Dimer curvature from loosely converged forces: the assumption of unrelated force errors

1. Conventions and difference formulas

The nuclear coordinates form one vector R. A dimer has a midpoint R₀, a unit direction N and two end images R₀ ± hN. The separation h (also written dR) runs from the midpoint to one end, so the dimer has length 2h.

E(s) is the converged energy at R₀ + sN, taken to be smooth. Eₙ is its n-th derivative at s = 0. The force along N is f(s) = F·N = −dE/ds. The quantity wanted is the curvature E₂.

Taylor series about the midpoint:

E(s) = E(0) + E₁s + E₂s²/2 + E₃s³/6 + E₄s⁴/24 + …
−f(s) = E₁ + E₂s + E₃s²/2 + E₄s³/6 + …

Insert s = ±h. The even powers cancel in the difference of the end forces, and the odd powers cancel in the sum of the end energies. Three estimates follow.

Central force difference:
C_c = [f(−h) − f(h)]/(2h) = E₂ + h²E₄/6 + O(h⁴)   (1)

Energy difference:
C_E = [E(h) + E(−h) − 2E(0)]/h² = E₂ + h²E₄/12 + O(h⁴)   (2)

One-sided force difference:
C_o = [f(0) − f(h)]/h = E₂ + hE₃/2 + h²E₄/6 + O(h³)   (3)

2. Where the assumption enters

Let the computed forces along N exceed the converged ones by e₊, e₋ and e₀ at s = h, −h and 0. The force formulas then gain

ΔC_c = (e₋ − e₊)/(2h),   ΔC_o = (e₀ − e₊)/h.   (4)

Assumption (U), unrelated errors: each error can take any value between −ε and ε, whatever the others are, and ε is the same at every h.

Under (U) each numerator in (4) can reach 2ε. Add the magnitude of the leading truncation term, with E₃ and E₄ nonzero. The error bounds to this order are

B_c = ε/h + h²|E₄|/6,   B_o = 2ε/h + h|E₃|/2.   (5)

Setting dB/dh = 0 gives ε/h² = h|E₄|/3 and 2ε/h² = |E₃|/2. Both bounds are convex for h > 0, so these points are the minima:

h_c = (3ε/|E₄|)^(1/3),   B_c(h_c) = 3ε/(2h_c),   (6)
h_o = 2√(ε/|E₃|),   B_o(h_o) = 2√(ε|E₃|).   (7)

Equations (1) to (4) do not use (U). It enters in the step from (4) to (5), where a difference of two errors is replaced by 2ε however close the images are. That step produces the 1/h terms, and the 1/h terms produce the optimal separations.

To drop (U), the errors must be computed from the self-consistent field (SCF) iteration that leaves them.

3. Force error of an unconverged electronic state

Premises:

(a) The electronic state is a vector u of independent real parameters. The basis and the normalisation conditions do not depend on the nuclear positions, as for plane waves in a fixed cell with orthonormal orbitals.

(b) The energy Φ(s, u) is smooth and has a minimum u*(s), with E(s) = Φ(s, u*(s)). The electronic Hessian K = ∂²Φ/∂u∂u at s = 0, u = u*(0) is positive definite.

(c) The computed force is the Hellmann–Feynman expression −∂Φ/∂s, evaluated at the current u.

(d) One SCF step is u → u − P ∂Φ/∂u, with a fixed symmetric positive definite preconditioner P. All eigenvalues of M = 1 − PK lie strictly between −1 and 1.

Define the coupling vector g = ∂²Φ/∂s∂u and the frozen-electron curvature Φ_ss = ∂²Φ/∂s², both at s = 0, u = u*(0).

The condition ∂Φ/∂u = 0 holds along u*(s). Its derivative at s = 0 is K du*/ds + g = 0, so

du*/ds = −K⁻¹g.   (8)

The same condition gives dE/ds = ∂Φ/∂s at u*(s). Differentiate once more and use (8):

E₂ = Φ_ss − g·K⁻¹g.   (9)

Electronic relaxation thus lowers the curvature by g·K⁻¹g ≥ 0.

Now let the state at s = 0 miss the minimum by δ. Expansion in δ gives

force error = −g·δ + O(δ²),   energy error = ½ δ·Kδ + O(δ³).   (10)

The force error is of first order in δ and the energy error is of second order. By (d), one step turns δ into Mδ + O(δ²).

4. The first correction

Replace (U) by a protocol: start every image from the same electronic state, that of the midpoint, and apply the same number m of SCF steps. In this section the midpoint is converged, so the starting state is u*(0).

Call the state after m steps uₘ(s), and the force computed from it fₘ(s). A finite chain of smooth maps is smooth, so fₘ is a smooth function of s. The expansions (1) and (3) therefore apply to fₘ. As h → 0, both force formulas tend to the finite limit −dfₘ/ds at s = 0. No 1/h term arises.

To find the limit, put vₘ = duₘ/ds at s = 0. The start is the same for all s, so v₀ = 0. At s = 0 the state stays at u*(0) through all steps. Differentiating the step in (d) with respect to s gives

vₘ₊₁ = vₘ − P(Kvₘ + g) = Mvₘ − Pg.

The fixed point of this recursion is −K⁻¹g, the converged response (8). The distance from the fixed point is multiplied by M at each step and starts at K⁻¹g. Hence

vₘ = −K⁻¹g + MᵐK⁻¹g.   (11)

By (c) and the chain rule, −dfₘ/ds = Φ_ss + g·vₘ at s = 0. Insert (11) and use (9):

−dfₘ/ds = E₂ + bₘ,   bₘ = g·MᵐK⁻¹g.   (12)

The force formulas become

C_c = E₂ + bₘ + O(h²),   C_o = E₂ + bₘ + O(h).   (13)

The bias bₘ is the first correction. It is the part of the electronic relaxation in (9) that m steps have not yet recovered, and it does not depend on h.

Limits: for m = 0, b₀ = g·K⁻¹g, and the dimer returns the frozen-electron curvature Φ_ss. For m → ∞, Mᵐ → 0 by (d), and the bias vanishes.

In the notation of (4), equation (12) says

e₊ = −hbₘ + O(h²),   e₋ = +hbₘ + O(h²).   (14)

Both parts of (U) are violated. The two errors are tied to each other, with opposite signs at leading order, and their size is proportional to h. The factor h cancels the denominator in (4).

5. Sign and decay of the bias

The matrix S = P^(1/2) K P^(1/2) is symmetric and positive definite. Let it have orthonormal eigenvectors yⱼ and eigenvalues λⱼ > 0. Then

M = P^(1/2) (1 − S) P^(−1/2),   K⁻¹ = P^(1/2) S⁻¹ P^(1/2),

MᵐK⁻¹ = P^(1/2) (1 − S)ᵐ S⁻¹ P^(1/2).   (15)

Expand P^(1/2)g in the yⱼ:

bₘ = Σⱼ wⱼ μⱼᵐ,   μⱼ = 1 − λⱼ,   wⱼ = (yⱼ·P^(1/2)g)²/λⱼ ≥ 0.   (16)

The μⱼ are the eigenvalues of M, that is, the convergence factors of the SCF modes. The weights wⱼ add up to b₀. Consequences:

• If all μⱼ ≥ 0, or if m is even, then bₘ ≥ 0. The computed curvature is shifted upwards.

• The argument holds for each direction N. Under the same condition, the minimum over N of the h → 0 curvature is therefore not below the lowest converged curvature.

• Along a direction with E₂ < 0, the computed curvature at h → 0 is positive when bₘ > |E₂|. The unstable direction then appears stable.

The energy formula has a different bias. By (8) and (11), the state at s misses its minimum by δ = sMᵐK⁻¹g + O(s²). By (10), the computed energy is too high by ½ δ·Kδ + O(s³). With (15),

δ·Kδ = s² g·P^(1/2) (1 − S)²ᵐ S⁻¹ P^(1/2) g + O(s³) = s² b₂ₘ + O(s³).

The computed energy is thus E(s) + ½ b₂ₘs² + O(s³), and (2) gives

C_E = E₂ + b₂ₘ + O(h²).   (17)

After m steps the energy formula has the bias that the force formulas have after 2m steps. By (16), b₂ₘ ≥ 0 for either sign of the μⱼ.

6. Unconverged midpoint and the new optimal separations

Let the common starting state miss u*(0) by δ₀. The force fₘ is smooth in s and in δ₀. The limit (12) therefore changes by O(δ₀), and the central formula still has no 1/h term.

For closed results at finite h and δ₀, take a linear-coupling model with constant g and K and any smooth V:

Φ(s, u) = V(s) + s g·u + ½ u·Ku.   (18)

Here u*(s) = −sK⁻¹g and E(s) = V(s) − ½ b₀s². The gradient ∂Φ/∂u equals K[u − u*(s)], so each step multiplies the electronic error by M with no remainder. The relations (10) hold at every s, also with no remainder.

The image at s starts with the error δ₀ + sK⁻¹g. After m steps its force error is

e(s) = −g·Mᵐδ₀ − s bₘ.   (19)

Central formula. The first term of (19) is the same at both ends and cancels in (4):

C_c = E₂ + bₘ + h²E₄/6 + O(h⁴).   (20)

One-sided formula. There are two ways to supply f(0).

(i) Give the midpoint the same m further steps as the end image. Then (19) holds at s = 0 too, the δ₀ term cancels, and ΔC_o = bₘ.

(ii) Reuse the force stored at the midpoint before those steps. Its error is e₀ = −g·δ₀, and

ΔC_o = bₘ − g·(1 − Mᵐ)δ₀/h.   (21)

In case (ii) a 1/h term survives, because the end image has had m more steps to remove δ₀ than the midpoint.

Energy formula. With m steps at all three points, the energy error is a quadratic polynomial in s whose s² coefficient is ½ b₂ₘ. Hence C_E = E₂ + b₂ₘ + h²E₄/12 + O(h⁴) for any δ₀.

Now let each force carry, besides (19), a residual error that does obey (U), with bound ε_r. For the central formula and for case (i), the bounds (5) are replaced by

B_c = |bₘ| + ε_r/h + h²|E₄|/6,
B_o = |bₘ| + 2ε_r/h + h|E₃|/2.   (22)

A constant does not move a minimum. The optimal separations at fixed m are therefore

h_c′ = (3ε_r/|E₄|)^(1/3),   h_o′ = 2√(ε_r/|E₃|),   (23)

and the smallest bounds are |bₘ| + 3ε_r/(2h_c′) and |bₘ| + 2√(ε_r|E₃|).

The forms (6) and (7) survive, with two changes. The residual error takes the place of the total force error, and the SCF error becomes an additive term that no choice of h reduces.

7. Stopping at a force tolerance

Specialise (18) to a single convergence factor, M = μ·1 with 0 < μ < 1. Then

bₘ = b₀μᵐ.   (24)

Take δ₀ = 0 and ε_r = 0. Instead of fixing m, stop each image as soon as the magnitude of its force error is at most ε. By (19) that magnitude is hb₀μᵐ at both ends, so both stop at the same step.

For hb₀ ≤ ε the starting state already passes the test. No step is taken and the bias is b₀.

For hb₀ > ε the number of steps is

m(h) = ⌈ln(hb₀/ε)/ln(1/μ)⌉,   (25)

where ⌈ ⌉ rounds up to an integer. Step m passes the test and step m − 1 fails it, so hbₘ ≤ ε < hbₘ/μ. Rearranged:

με/h < bₘ ≤ ε/h.   (26)

The 1/h law returns. The bound B_c of (5) holds, and h_c minimises it. The SCF term is now a positive bias that reaches more than the fraction μ of its worst-case value ε/h.

The reason is contained in (25). A shorter dimer starts closer to its converged state, passes the test after fewer steps, and recovers less of the relaxation in (9).

By (24), a relative bias of at most η in the force formulas requires

m ≥ ln[b₀/(η|E₂|)]/ln(1/μ),   (27)

whatever the separation. For the energy formula the right-hand side is halved, by (17).

8. Size of the correction for a model Si vacancy

Model: in a plane-wave cell, one Si atom moves along N into a neighbouring vacant site. Its coordinate x is measured from the saddle, and the converged energy is the double well

E = E_b(1 − x²/a²)².

All parameters are assumed, and the results belong to the model, not to real silicon:

• barrier E_b = 0.5 eV and half hop length a = 1.2 Å;
• dimer midpoint at x₀ = 0.3 Å, so that x = x₀ + s;
• electronic part of the form (18), with b₀ = 50 eV/Å² and a single factor μ = 0.6;
• loose SCF force tolerance ε = 0.01 eV/Å;
• residual force error ε_r = 10⁻⁵ eV/Å.

Derivatives at the midpoint:

E₂ = E_b(12x₀² − 4a²)/a⁴ = −1.13 eV/Å²
E₃ = 24E_b x₀/a⁴ = 1.74 eV/Å³
E₄ = 24E_b/a⁴ = 5.79 eV/Å⁴

Higher derivatives vanish, so (1), (2), (3) and (20) have no remainder.

Prediction under (U). Equation (6) gives h_c = 0.173 Å and a bound of 0.0867 eV/Å², which is 7.68 % of |E₂|. Equation (7) gives h_o = 0.152 Å and a bound of 0.264 eV/Å². The term h²E₄/6 of (3), left out of (5), adds 0.0222 eV/Å² at h_o.

Fixed number of steps. Equation (23) gives h_c′ = 0.0173 Å, which is 0.100 times h_c. Residual error and truncation together then contribute at most 8.67 × 10⁻⁴ eV/Å². The table lists the biases from (24) and C_c from (20) at h_c′, without the residual error. Curvatures are in eV/Å².

m | bₘ | bₘ/∣E₂∣ | C_c | b₂ₘ
4 | 6.48 | 5.74 | 5.35 | 0.840
8 | 0.840 | 0.744 | −0.288 | 0.0141
12 | 0.109 | 0.0964 | −1.02 | 2.37 × 10⁻⁴
16 | 0.0141 | 0.0125 | −1.11 | 3.98 × 10⁻⁶
20 | 0.00183 | 0.00162 | −1.13 | 6.68 × 10⁻⁸

The central formula first gives a negative curvature at m = 8. By (27), a bias of at most 1 % takes 17 steps per image with the force formulas and 9 with the energy formula.

Stopping at the tolerance. With δ₀ = 0 and no residual error, (25), (24) and (20) give the following values, again with curvatures in eV/Å².

h (Å) | m | bₘ | ε/h | C_c
0.005 | 7 | 1.40 | 2 | 0.271
0.01 | 8 | 0.840 | 1 | −0.289
0.05 | 11 | 0.181 | 0.200 | −0.945
0.173 | 14 | 0.0392 | 0.0578 | −1.06

In the first row both forces meet the tolerance, yet the curvature has the wrong sign. Since E₄ > 0 and b₀ > |E₂|, equations (20) and (26), together with the case of no steps, give the wrong sign for every h ≤ με/|E₂| = 0.00532 Å.

Comparison at equal cost. Keep the m = 14 steps that the tolerance demands at h_c. The bias is then

bₘ = 0.0392 eV/Å², or 3.47 % of |E₂|.

Shortening the dimer from h_c to h_c′ at this m lowers the central bound (22) from 0.0681 to 0.0400 eV/Å². At h_c′ the bias is 45.2 times the other two terms combined.  At the same m the bias of the energy formula is 3.07 × 10⁻⁵ eV/Å².

The plot below compares the two protocols with the bound (5) under (U), as functions of h for the model parameters above. With stopping at the tolerance ε = 0.01 eV/Å and no residual error, the error C_c − E₂ climbs in steps just under that bound as the dimer shortens, and the curvature has the wrong sign once this error exceeds |E₂|. With m = 14 steps at every h and ε_r = 10⁻⁵ eV/Å, the bound (22) instead stays close to the bias bₘ = 0.0392 eV/Å² over a wide range around its shallow minimum at h_c′.

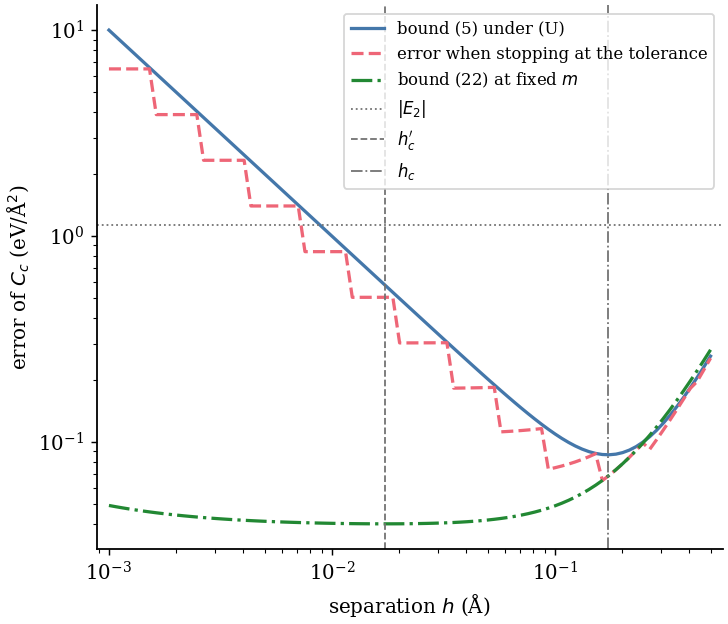

One-sided formula at the same m. In case (i), h_o′ = 0.00480 Å and the bound (22) is 0.0475 eV/Å².

In case (ii), let the stored midpoint force have an error of magnitude ε. The last term of (21) then has magnitude ε(1 − μᵐ)/h. At h_o′ this is 2.08 eV/Å², larger than |E₂|. Minimising ε(1 − μᵐ)/h + h|E₃|/2, with ε_r set to zero, gives

h = √[2ε(1 − μᵐ)/|E₃|] = 0.107 Å.

Reuse of the loose midpoint force thus keeps the optimal separation at the fraction √[(1 − μᵐ)/2] = 0.707 of the value h_o found under (U).

9. Range of validity

Equations (1) to (3) need a smooth energy along N. Equations (5) to (7) add assumption (U) and keep the leading truncation term.

The biases bₘ and b₂ₘ in (13) and (17) rest on premises (a) to (d), a converged midpoint as the common start, and the same m at all images. Equations (19) to (23) allow an unconverged midpoint and use the linear-coupling form (18).

Equations (24) to (27) add a single convergence factor between 0 and 1. Of these, (25) and (26) also need a converged midpoint, no residual error, and a stopping test on the force error itself.